Dear colleague,

In R12 and F12 theory at second order, the correction to an electron pair is written as a combination of products of virtual orbitals plus a term QF. Here F is a product of occupied orbitals multiplied by a function of the interelectronic distance r₁₂, and Q is an operator whose choice defines the ansatz. I will show you in two independent ways that the operators of ansätze 1, 2 and 3 are orthogonal projectors with nested ranges. I will then evaluate them for Li⁺ in a basis of s orbitals and set out what each proof assumes.

CONVENTIONS AND THE CLAIM

I leave out spin, on which none of the operators acts. A pair function F(1,2) is any square-integrable function of the positions of two electrons. The inner product is ⟨F|G⟩ = ∫∫ F*G d1 d2, and I call ‖F‖² = ⟨F|F⟩ the weight of F.

The orbital basis is a finite orthonormal set, divided into occupied orbitals, labelled i, j, and virtual orbitals, labelled a, e. The labels m, n run over both kinds. Define

O = Σᵢ |φᵢ⟩⟨φᵢ|,   V = Σₐ |φₐ⟩⟨φₐ|,   P = O + V.   (1)

A numerical subscript on an operator names the electron on which it acts, so that

(O₁F)(1,2) = Σᵢ φᵢ(1) ∫ φᵢ*(3) F(3,2) d3.

A superscript names the ansatz, with the numbering fixed by

Q⁽¹⁾ = (1 − P₁)(1 − P₂),
Q⁽²⁾ = (1 − O₁)(1 − O₂),
Q⁽³⁾ = Q⁽²⁾ − V₁V₂.   (2)

The claim has three parts. First, each of these operators is idempotent and Hermitian, which is what I mean by an orthogonal projector:

Q² = Q,   Q† = Q.   (3)

Second, the operator of ansatz 3 has two further forms,

Q⁽³⁾ = 1 − P₁P₂ − O₁(1 − P₂) − (1 − P₁)O₂,   (4)

Q⁽³⁾ = Q⁽¹⁾ + V₁(1 − P₂) + (1 − P₁)V₂.   (5)

Third, if ran Q denotes the range of Q, the set of all functions QF, then

ran Q⁽¹⁾ ⊆ ran Q⁽³⁾ ⊆ ran Q⁽²⁾,   (6)

and the product of two of the projectors, in either order, is the one with the smaller range:

Q⁽¹⁾Q⁽³⁾ = Q⁽³⁾Q⁽¹⁾ = Q⁽¹⁾,
Q⁽³⁾Q⁽²⁾ = Q⁽²⁾Q⁽³⁾ = Q⁽³⁾,
Q⁽¹⁾Q⁽²⁾ = Q⁽²⁾Q⁽¹⁾ = Q⁽¹⁾.   (7)

FIRST DERIVATION: A MULTIPLICATION TABLE

Orthonormality gives O² = Σᵢⱼ |φᵢ⟩⟨φᵢ|φⱼ⟩⟨φⱼ| = O. The same step for V and for the mixed products gives

O² = O,   V² = V,   OV = VO = 0.   (8)

It follows that P² = P. Introduce C = 1 − P for everything outside the orbital basis. Then C² = 1 − 2P + P² = C and OC = O − O² − OV = 0, and likewise CO = VC = CV = 0. We thus have three one-electron operators O, V and C that add up to 1, each equal to its own square, with every product of two different ones equal to zero.

An operator for electron 1 commutes with an operator for electron 2, because they act on different variables. Multiply the two resolutions of the identity:

1 = (O₁ + V₁ + C₁)(O₂ + V₂ + C₂).   (9)

The right side expands into nine terms X₁Y₂, where X and Y each stand for O, V or C. I call these terms blocks. The product of two blocks is

(X₁Y₂)(X′₁Y′₂) = (XX′)₁(YY′)₂.   (10)

This equals X₁Y₂ if X′ = X and Y′ = Y, and it vanishes otherwise. Now take any set S of blocks and let Π(S) be their sum. In the product of two such sums, a term survives when the same block occurs in both factors, so

Π(S)Π(S′) = Π(S ∩ S′).   (11)

With S′ = S this says that every sum of distinct blocks is idempotent. Each block is also Hermitian, being a product of two commuting Hermitian operators. What remains is to find out which blocks each Q contains.

Since 1 − P = C and 1 − O = V + C, the definitions (2) become

Q⁽¹⁾ = C₁C₂,
Q⁽²⁾ = C₁C₂ + V₁C₂ + C₁V₂ + V₁V₂,
Q⁽³⁾ = C₁C₂ + V₁C₂ + C₁V₂.   (12)

The subtraction that defines Q⁽³⁾ removes a block that Q⁽²⁾ contains, so every block still has coefficient 0 or 1. All three operators are therefore sums of distinct blocks, and (3) is proved. The last line of (12), with C written out as 1 − P, is (5).

For (4), list the six blocks that Q⁽³⁾ lacks. Four of them have both electrons inside the orbital basis and add up to

O₁O₂ + O₁V₂ + V₁O₂ + V₁V₂ = P₁P₂.

The other two are O₁C₂ and C₁O₂. Subtracting all six from the identity (9) leaves Q⁽³⁾ = 1 − P₁P₂ − O₁C₂ − C₁O₂, which is (4).

Finally, you can read from (12) that the single block of Q⁽¹⁾ is among the three of Q⁽³⁾, and that these are among the four of Q⁽²⁾. Rule (11) then gives all the products (7). If G = Q⁽¹⁾F, then Q⁽³⁾G = Q⁽³⁾Q⁽¹⁾F = G, so G lies in the range of Q⁽³⁾. The same argument with Q⁽²⁾Q⁽³⁾ = Q⁽³⁾ gives the second inclusion in (6), and the proof is complete.

SECOND DERIVATION: A CONSTRAINED LEAST-SQUARES FIT

This time I use none of the rules (8) to (12). I pose three fitting problems, obtain idempotency and nesting from the problems themselves, and then solve them to see which operators they produce.

For a pair function F define the partial overlaps and the full overlaps

αₘ(2) = ∫ φₘ*(1) F(1,2) d1,
βₘ(1) = ∫ φₘ*(2) F(1,2) d2,
Fₘₙ = ∫∫ φₘ*(1) φₙ*(2) F(1,2) d1 d2.   (13)

By the Cauchy–Schwarz inequality, αₘ and βₘ are square-integrable functions of the remaining electron. Doing the double integral in either order gives Fₘₙ = ⟨φₙ|αₘ⟩ = ⟨φₘ|βₙ⟩.

Three linear spaces of pair functions are now defined by constraints.

M⁽¹⁾: both partial overlaps vanish for every orbital of the basis.

M⁽²⁾: both partial overlaps vanish for every occupied orbital. This is the condition of strong orthogonality.

M⁽³⁾: the conditions of M⁽²⁾ hold, and the full overlap with every product of two virtual orbitals vanishes as well.

A member of M⁽³⁾ belongs to M⁽²⁾ by definition. A member of M⁽¹⁾ satisfies the conditions of M⁽²⁾, and its αₐ vanish, so its overlaps ⟨φₑ|αₐ⟩ with the virtual products vanish too. Hence

M⁽¹⁾ ⊆ M⁽³⁾ ⊆ M⁽²⁾.   (14)

The fitting problem is this: given F and one of these spaces M, find the G in M that minimises ‖F − G‖². Suppose we have found a G in M whose residual F − G is orthogonal to all of M. For any other G′ in M the cross terms then drop out, and

‖F − G′‖² = ‖F − G‖² + ‖G − G′‖².   (15)

So G is the unique best fit. I write G = TF, and I will construct it below for every F.

A function that already lies in M is its own best fit. Therefore T(TF) = TF, which makes T idempotent, and the range of T is M. Because residuals are orthogonal to M, any two pair functions obey

⟨F′|TF⟩ = ⟨TF′|TF⟩ = ⟨TF′|F⟩,

so T is Hermitian. If M lies within a second space M′ with best-fit operator T′, then TF is already in M′ and T′T = T. Taking the adjoint gives TT′ = T. With (14), this proves (3), (6) and (7) for the three best-fit operators. I must still show that they are the operators (2).

One calculation covers the three cases. Let k, l run over the orbitals whose partial overlaps are constrained: the whole basis for M⁽¹⁾, the occupied orbitals for M⁽²⁾ and M⁽³⁾. Introduce a Lagrange multiplier for each constraint, a function λₖ or μₖ for a partial overlap and a number νₐₑ for a full overlap:

G = F − Σₖ φₖ(1)λₖ(2) − Σₖ μₖ(1)φₖ(2) − Σₐₑ νₐₑ φₐ(1)φₑ(2).   (16)

The last sum is present for M⁽³⁾ and absent in the other two cases. Each subtracted term is orthogonal to M, since its inner product with a member of M contains one of the overlaps that vanish there. The residual therefore has the property needed in (15), and we have to choose the multipliers so that G lies in M.

A component of μₖ along a constrained orbital φₗ gives a term φₗ(1)φₖ(2), which can be absorbed into λₗ. I may thus take every μₖ orthogonal to all the φₗ. Now impose the constraints in turn.

Multiply (16) by φₖ*(1) and integrate over electron 1. The μ terms vanish by the choice just made, and the ν terms vanish because virtual and occupied orbitals are orthogonal. The result is zero if

λₖ = αₖ.

Multiply (16) by φₖ*(2) and integrate over electron 2. Since ⟨φₖ|λₗ⟩ = Fₗₖ, the result is zero if

μₖ = βₖ − Σₗ Fₗₖ φₗ.

This μₖ is orthogonal to each φₗ, as required, because ⟨φₗ|βₖ⟩ = Fₗₖ. For M⁽³⁾, take also the full overlap of (16) with φₐ(1)φₑ(2). Each λ term and each μ term contains an occupied orbital and drops out, leaving

νₐₑ = Fₐₑ.

The best fit is therefore

G = F − Σₖ φₖ(1)αₖ(2) − Σₖ βₖ(1)φₖ(2) + Σₖₗ Fₖₗ φₖ(1)φₗ(2) − Σₐₑ Fₐₑ φₐ(1)φₑ(2),   (17)

again with the last sum present for M⁽³⁾ alone. Call the three solutions G⁽¹⁾, G⁽²⁾ and G⁽³⁾, and compare the sums with the definitions (1). For M⁽¹⁾ the first three sums are P₁F, P₂F and P₁P₂F, so G⁽¹⁾ = Q⁽¹⁾F. For M⁽²⁾ they are O₁F, O₂F and O₁O₂F, so G⁽²⁾ = Q⁽²⁾F. The additional sum for M⁽³⁾ is V₁V₂F, so G⁽³⁾ = Q⁽³⁾F. The best-fit operators are the operators (2), and (3), (6) and (7) hold for them.

To reach (4) and (5), split each partial overlap into its expansion in the orbital basis and a remainder, marked ⊥:

αₘ = Σₙ Fₘₙ φₙ + αₘ⊥,   βₘ = Σₙ Fₙₘ φₙ + βₘ⊥.

Insert this in (17) for M⁽³⁾ and collect the coefficient of Fₘₙφₘ(1)φₙ(2). If both orbitals are occupied, the first three sums contribute −1 − 1 + 1 = −1. If one is occupied and one virtual, either the first or the second sum contributes −1. If both are virtual, the last sum contributes −1. Every coefficient is −1, and

G⁽³⁾ = F − Σₘₙ Fₘₙ φₘ(1)φₙ(2) − Σᵢ φᵢ(1)αᵢ⊥(2) − Σᵢ βᵢ⊥(1)φᵢ(2).   (18)

The three sums are P₁P₂F, O₁(1 − P₂)F and (1 − P₁)O₂F. Since F is arbitrary, this is (4). The same substitution for M⁽¹⁾ gives (18) with the last two sums extended over the whole basis. Subtracting the two results leaves their virtual parts:

G⁽³⁾ − G⁽¹⁾ = Σₐ φₐ(1)αₐ⊥(2) + Σₐ βₐ⊥(1)φₐ(2).   (19)

The right side is V₁(1 − P₂)F + (1 − P₁)V₂F. This is (5), and the second proof is complete.

WHAT FOLLOWS FOR ANY PAIR FUNCTION

If the basis has no virtual orbitals, V = 0 and the three projectors coincide. If it has at least one, both inclusions in (6) are strict. The product φₐ(1)φₐ(2) lies in M⁽²⁾ but not in M⁽³⁾. For a nonzero function χ orthogonal to the finite basis, φₐ(1)χ(2) lies in M⁽³⁾ but not in M⁽¹⁾.

Write W for the weight ‖QF‖² of a projected function. By (3) it equals ⟨F|QF⟩, and the same holds for each block. Equations (2) and (5) then give

W⁽²⁾ − W⁽³⁾ = ‖V₁V₂F‖²,
W⁽³⁾ − W⁽¹⁾ = ‖V₁C₂F‖² + ‖C₁V₂F‖²,   (20)

so that W⁽¹⁾ ≤ W⁽³⁾ ≤ W⁽²⁾.

The difference Q⁽²⁾F − Q⁽³⁾F is a combination of products of virtual orbitals. If the coefficients of those products in the pair correction are free, they can absorb it, and ansätze 2 and 3 offer the same set of trial functions. The difference (19) between ansätze 3 and 1 is orthogonal to all those products and cannot be absorbed in this way.

Li⁺ IN A BASIS OF s ORBITALS

Take two nonrelativistic electrons and a fixed nucleus of charge Z = 3, in atomic units. As a model basis I assume two s functions with a common exponent ζ, one occupied and one virtual. With x = 2ζr they are

φₒ = (ζ³/π)^(1/2) exp(−ζr),   φᵥ = u(x)φₒ,   u(x) = (3 − x)/√3.

The radial probability density of φₒ is w(x) = x² exp(−x)/2. Under it the mean of x is 3 and the mean of x² is 12, so u has mean 0 and mean square 1, and the two orbitals are orthonormal.

With both electrons in φₒ, the kinetic energy, nuclear attraction and repulsion add up to ζ² − 2Zζ + 5ζ/8. I choose the minimum, ζ = Z − 5/16 = 2.6875. Since ∂φₒ/∂ζ = √3 φᵥ/(2ζ), the energy is then stationary under admixture of φᵥ, and φₒ solves the restricted Hartree–Fock equations in this basis.

For the pair function take the linear correlation factor,

F = ρ φₒ(1)φₒ(2),   ρ = 2ζr₁₂.

If θ is the angle between the two position vectors, ρ² = x₁² + x₂² − 2x₁x₂ cos θ. The cosine averages to zero, so ‖F‖² is twice the mean of x², that is, ‖F‖² = 24.

Let F₀ be the average of F over θ, its s wave. With x the larger and y the smaller of the two scaled radii, the average of ρ over cos θ is

ρ₀ = [(x + y)³ − (x − y)³]/(6xy) = x + y²/(3x).

The rest, F − F₀, holds all partial waves with angular momentum ℓ ≥ 1. Its average over the direction of either electron is zero, so its partial overlaps with any s orbital vanish. It therefore lies in M⁽¹⁾, and by (14) all three projectors leave it unchanged. In a basis of s orbitals the three ansätze can differ in the s wave alone.

To find the weight of F₀, integrate w(x)w(y)ρ₀² over y < x and double the result. Setting y = tx and integrating over x gives

‖F₀‖² = (7!/2) ∫₀¹ t²(1 + t²/3)²/(1 + t)⁸ dt = 22.5.

The higher partial waves thus carry the weight ‖F‖² − ‖F₀‖² = 3/2. Each QF₀ depends on the two radii alone and is orthogonal to them, so

W = 3/2 + ‖QF₀‖².   (21)

Adding further s orbitals to the virtual set cannot bring any of the three weights below 3/2.

The function F is symmetric in the electrons, so its α and β are the same functions: αₒ = gφₒ and αᵥ = hφₒ. Here g is the integral of wρ₀, and h that of wuρ₀, over the other electron's scaled radius. Splitting each integral where the two radii are equal gives

g(x) = x + 4/x − (1 + 4/x) exp(−x),
h(x) = [−8/x + (x + 5 + 8/x) exp(−x)]/√3.

Five integrals from 0 to ∞ remain, each a sum of powers of x times exponentials:

Fₒₒ = ∫ w g dx = 4.37500,
Fₒᵥ = Fᵥₒ = ∫ w h dx = -1.26295,
Fᵥᵥ = ∫ w u h dx = -0.29167,
‖O₁F‖² = ∫ w g² dx = 20.77315,
‖V₁F‖² = ∫ w h² dx = 1.68313.

With h⊥ = h − Fₒᵥ − Fᵥᵥu, equations (17) and (19) give the projected functions:

Q⁽²⁾F = [ρ − g(x₁) − g(x₂) + Fₒₒ] φₒ(1)φₒ(2),
Q⁽³⁾F = Q⁽²⁾F − Fᵥᵥ φᵥ(1)φᵥ(2),
Q⁽¹⁾F = Q⁽³⁾F − [u(x₁)h⊥(x₂) + h⊥(x₁)u(x₂)] φₒ(1)φₒ(2).

Every term subtracted from F is smooth wherever neither electron is at the nucleus. All three functions therefore keep the kink that ρ gives to F at r₁₂ = 0.

Taking the inner product of (17) with F gives the weights:

W⁽²⁾ = ‖F‖² − 2‖O₁F‖² + Fₒₒ² = 1.59433,
W⁽³⁾ = W⁽²⁾ − Fᵥᵥ² = 1.50926,
W⁽¹⁾ = ‖F‖² − 2‖O₁F‖² − 2‖V₁F‖² + Fₒₒ² + Fₒᵥ² + Fᵥₒ² + Fᵥᵥ² = 1.50325.

By (21), the s wave retains the weight 0.0943 in ansatz 2, 0.00926 in ansatz 3 and 0.00325 in ansatz 1, out of the original 22.5. You can check the last step against (20): the two mixed blocks together have the weight 2∫ w h⊥² dx = 0.00601, which equals W⁽³⁾ − W⁽¹⁾. These numbers belong to the two-function model basis. If ρ is replaced by the correlation factor r₁₂/2, divide every weight by 16ζ² = 115.6 to obtain it in bohr².

Compared with ansatz 2, ansätze 3 and 1 leave much less of the s wave, as you can see in the plot of QF₀/[φₒ(1)φₒ(2)] against x₁, drawn for the factor ρ with electron 2 held at x₂ = 2. Removing the block V₁V₂ takes away the overall rise of the curve for ansatz 2 and leaves a small oscillation about zero. Removing the two mixed blocks as well reduces what remains over most of the range, though not at every point, since (20) orders only the integrated weights.

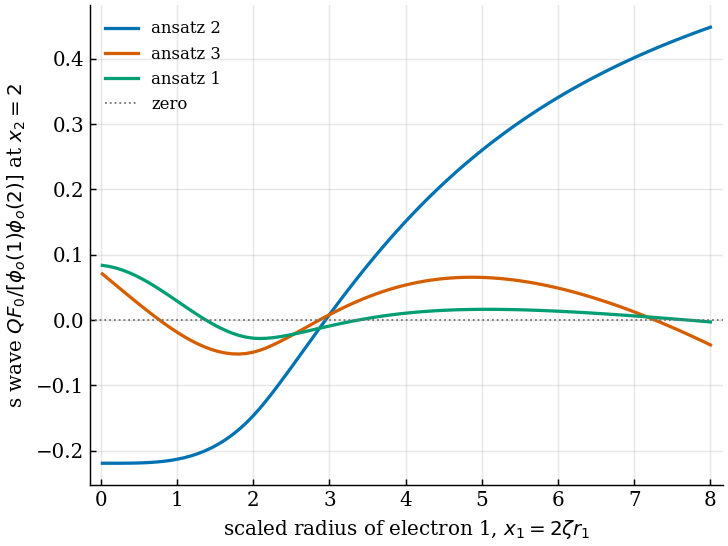

WHAT EACH ROUTE ASSUMES

The first route assumes the relations (8) and the commutation of operators that act on different electrons. Orthonormality served to establish (8), and the Hermitian character of O and V served to establish Q† = Q. Idempotency and the statements (4) to (7) need no inner product. They hold for non-Hermitian O and V that obey (8), and in a one-electron space of any dimension.

The orthogonality of occupied and virtual orbitals cannot simply be dropped. Take one occupied and one virtual orbital, both normalised, with overlap σ ≠ 0. Then Q⁽²⁾ still annihilates φₒ(1)φₒ(2), and the expectation value of Q⁽²⁾ − V₁V₂ in that state is −|σ|⁴. An orthogonal projector has the non-negative expectation value ‖QF‖², so this Hermitian operator is not idempotent.

The first route also takes C to be the whole complement 1 − P. Suppose you split it into two mutually orthogonal projectors, C = C′ + C″, with C′ belonging to a finite auxiliary basis, and replace 1 − P by C′ on the right of (4) while keeping the leading 1. The result is Q⁽³⁾ + O₁C″₂ + C″₁O₂. Rule (11), now with sixteen blocks, shows that it is still idempotent. For C″ ≠ 0, however, its two extra blocks are absent from Q⁽²⁾, and its range no longer lies within that of Q⁽²⁾.

The second route assumes a positive-definite inner product, which makes the minimum in (15) unique. It assumes a square-integrable F and a finite orthonormal basis, so that the overlaps (13) exist, the integrations can be interchanged and the multipliers can be found one after another. It needs no multiplication table: idempotency comes from the uniqueness of the best fit, and nesting from the implications among the constraints. Its operators are necessarily Hermitian, so it does not reach the non-Hermitian case of the first route. In return it proves that QF is the smallest change of F, in the norm, that satisfies the constraints of the ansatz.

Neither route uses a Hamiltonian, the Hartree–Fock condition, the form of the correlation factor or the angular momenta of the orbitals. Those entered with the Li⁺ model, where they fixed the weights and confined the differences to the s wave. The statements (3) to (7) hold for any finite orthonormal orbital basis and any division of it into occupied and virtual orbitals.